\textbf{Lecturer.} Here is the problem. A free-standing NiSi nanowire, modelled as an infinitely long, stress-free cylinder of radius $R$ = 10 nm, is annealed at $T$ = 900 K. Matter moves by surface diffusion alone, and the surface is isotropic and in local equilibrium. The following are assumed model parameters, so the answers are the model's: surface energy $\gamma$ = 1.5 J/m$^2$, volume per formula unit $\Omega$ = 0.025 nm$^3$, surface density of mobile atoms of each species $\nu$ = 10 nm$^{-2}$, and surface diffusivities $D_{\mathrm{Ni}}$ = 4000 nm$^2$/s and $D_{\mathrm{Si}}$ = 1000 nm$^2$/s.

(a) Which wavelengths are unstable? (b) Find the wavelength and growth rate of the fastest mode. (c) In linear theory, how long does that mode take to grow from an assumed amplitude $\epsilon_0$ = 0.1 nm to $\epsilon_1$ = 1 nm? (d) If each such wavelength ends as one sphere, what is its radius?

\textbf{Student.} I object already. With two diffusivities, why should there be a single growth rate?

\textbf{Lecturer.} We require equal fluxes $\mathbf J$ of the two species, which keeps the composition fixed, and let each respond to the gradient of its own chemical potential: $\mathbf J=-(\nu D_i/k_BT)\nabla_s\mu_i$. Here $\nabla_s$ is the surface gradient and $k_B$ is Boltzmann's constant. Solve for the two gradients and add them. With $\mu=\mu_{\mathrm{Ni}}+\mu_{\mathrm{Si}}$,
\begin{equation}
\mathbf J=-\frac{\nu D}{k_BT}\nabla_s\mu,\qquad
\frac1D=\frac1{D_{\mathrm{Ni}}}+\frac1{D_{\mathrm{Si}}}.
\end{equation}
The Gibbs--Thomson relation gives $\mu=\mu_0+\gamma\Omega\kappa$, where $\mu_0$ belongs to a flat surface and $\kappa$ is the sum of the principal curvatures, $+1/R$ for the cylinder. Conservation of matter makes the outward normal velocity $v_n=-\Omega\nabla_s\cdot\mathbf J$, so
\begin{equation}
v_n=B\nabla_s^2\kappa,\qquad B=\frac{D\nu\gamma\Omega^2}{k_BT}.
\label{eq:motion}
\end{equation}
This defines the capillary diffusion coefficient $B$.

\textbf{Student.} But a cylinder has uniform curvature. Nothing moves.

\textbf{Lecturer.} Then disturb it. In cylindrical coordinates $(\rho,\theta,z)$, put the surface at $\rho=R+\delta$, with $\delta=\epsilon(t)\cos kz\cos m\theta$, wavelength $\lambda=2\pi/k$ and integer $m\ge0$. Work to first order in $\epsilon/R$ and in the slopes. The outward normal is $\mathbf n=\mathbf e_\rho-\rho^{-1}(\partial_\theta\delta)\,\mathbf e_\theta-(\partial_z\delta)\,\mathbf e_z$, and its divergence at the surface is
\begin{equation}
\kappa=\frac1R+\left(q^2-\frac1{R^2}\right)\delta,\qquad q^2=k^2+\frac{m^2}{R^2}.
\label{eq:curv}
\end{equation}
To this order $v_n=\partial_t\delta$ and $\nabla_s^2\delta=-q^2\delta$. Equation~(\ref{eq:motion}) then yields $\epsilon=\epsilon_0e^{\sigma t}$, with
\begin{equation}
\sigma=Bq^2\left(\frac1{R^2}-q^2\right).
\label{eq:rate}
\end{equation}
For $m\ge1$ we have $q^2\ge1/R^2$, so none of those modes grows. For $m=0$ we have $q=k$, and $\sigma$ is positive for $0<kR<1$, that is, for
\begin{equation}
\lambda>\lambda_c=2\pi R.
\end{equation}

\textbf{Student.} I don't believe the sign. A ripple lengthens the profile, so it should cost surface energy.

\textbf{Lecturer.} Compare at equal volume. For the profile $r=\bar r+\epsilon\cos kz$, fixed volume demands $\bar r^2+\epsilon^2/2=R^2$, so the mean radius drops to $\bar r=R-\epsilon^2/(4R)$ at second order. The area per unit length, averaged over a wavelength, is to that order
\begin{equation}
\left\langle 2\pi r\sqrt{1+(\partial_zr)^2}\right\rangle
=2\pi R+\frac{\pi\epsilon^2}{2R}\left(k^2R^2-1\right).
\end{equation}
Your lengthening is the term $k^2R^2$, and the thinning is the $-1$. The area falls for $kR<1$, the same threshold.

\textbf{Student.} Then at a given amplitude the longest waves release the most energy per unit length. They should win.

\textbf{Lecturer.} They must also move matter farthest, which is the prefactor $q^2$ in Eq.~(\ref{eq:rate}). With $m=0$ and $x=kR$, the rate is $\sigma=(B/R^4)\,x^2(1-x^2)$. Its derivative is proportional to $2x-4x^3$, so the maximum lies at $x^2=1/2$:
\begin{equation}
\lambda_m=2\sqrt2\,\pi R,\qquad \sigma_m=\frac{B}{4R^4}.
\label{eq:fast}
\end{equation}

The wavelength $\lambda$ runs along the horizontal axis of this plot of the $m=0$ rate, Eq.~(\ref{eq:rate}), for our wire with $R$ = 10 nm at $T$ = 900 K and the assumed parameters. Ripples shorter than $\lambda_c$ decay; beyond it the rate climbs steeply to its maximum at $\lambda_m$. Your longest waves do grow, but ever more slowly, with $\sigma$ falling off as $1/\lambda^2$.

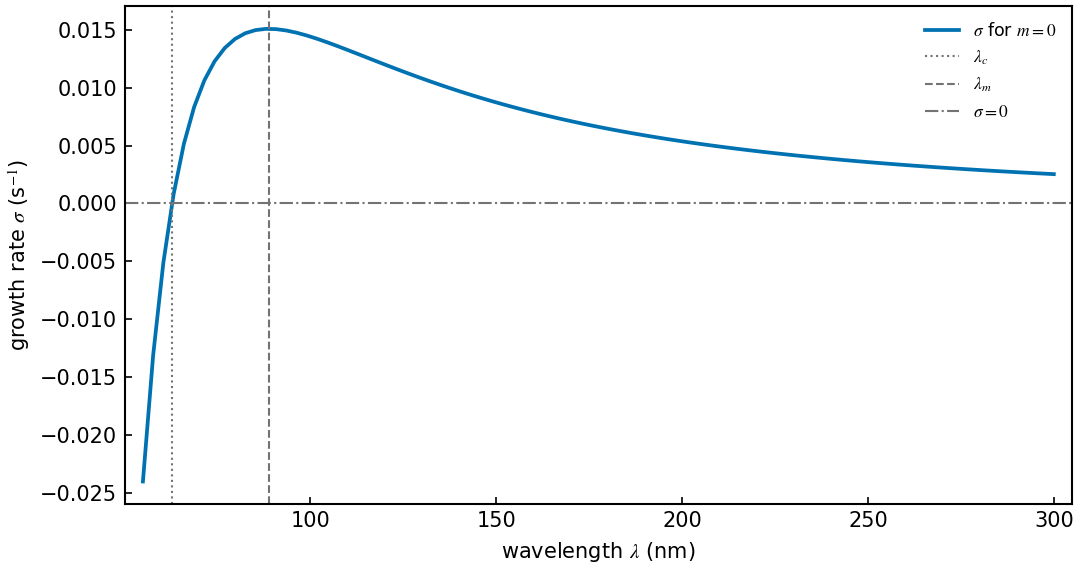

\textbf{Student.} So neither wavelength depends on $B$. For (a), wavelengths above $\lambda_c$ = 62.8 nm grow, and for (b), $\lambda_m$ = 88.9 nm. But is $B/R^4$ really a rate?

\textbf{Lecturer.} Carry the units. The combination $\ell=\gamma\Omega/k_BT$ is a length, 3.02 nm, and $D$ = 800 nm$^2$/s. Hence
\begin{equation}
\begin{aligned}
B=D\nu\Omega\ell
&=(800\ \mathrm{nm^2/s})(10\ \mathrm{nm^{-2}})(0.025\ \mathrm{nm^3})(3.02\ \mathrm{nm})\\
&=604\ \mathrm{nm^4/s},
\end{aligned}
\end{equation}
and Eq.~(\ref{eq:fast}) completes (b):
\begin{equation}
\sigma_m=\frac{604\ \mathrm{nm^4/s}}{4\,(10\ \mathrm{nm})^4}=0.0151\ \mathrm{s^{-1}}.
\end{equation}
For (c), exponential growth gives
\begin{equation}
t=\frac1{\sigma_m}\ln\frac{\epsilon_1}{\epsilon_0}=153\ \mathrm{s}.
\end{equation}

\textbf{Student.} Why stop there? Set $\epsilon_1=R$ and call it the breakup time.

\textbf{Lecturer.} Equation~(\ref{eq:curv}) rests on the premise $\epsilon\ll R$. Our time is that for the ripple to reach a tenth of the radius. Part (d) brings its own premise, one sphere per wavelength, and then volume conservation suffices. With sphere radius $a$, the balance $\tfrac43\pi a^3=\pi R^2\lambda_m$ gives
\begin{equation}
a=\left(\frac{3\pi}{\sqrt2}\right)^{1/3}R=18.8\ \mathrm{nm}.
\end{equation}

\textbf{Student.} Those spheres are fatter than the wire. Has the energy really fallen?

\textbf{Lecturer.} Divide a sphere's area by that of the segment it replaces:
\begin{equation}
\frac{4\pi a^2}{2\pi R\lambda_m}=\frac{3R}{2a}=0.797.
\end{equation}
The model wire ends as a row of spheres spaced 88.9 nm apart, with its surface energy lowered by 20.3 percent.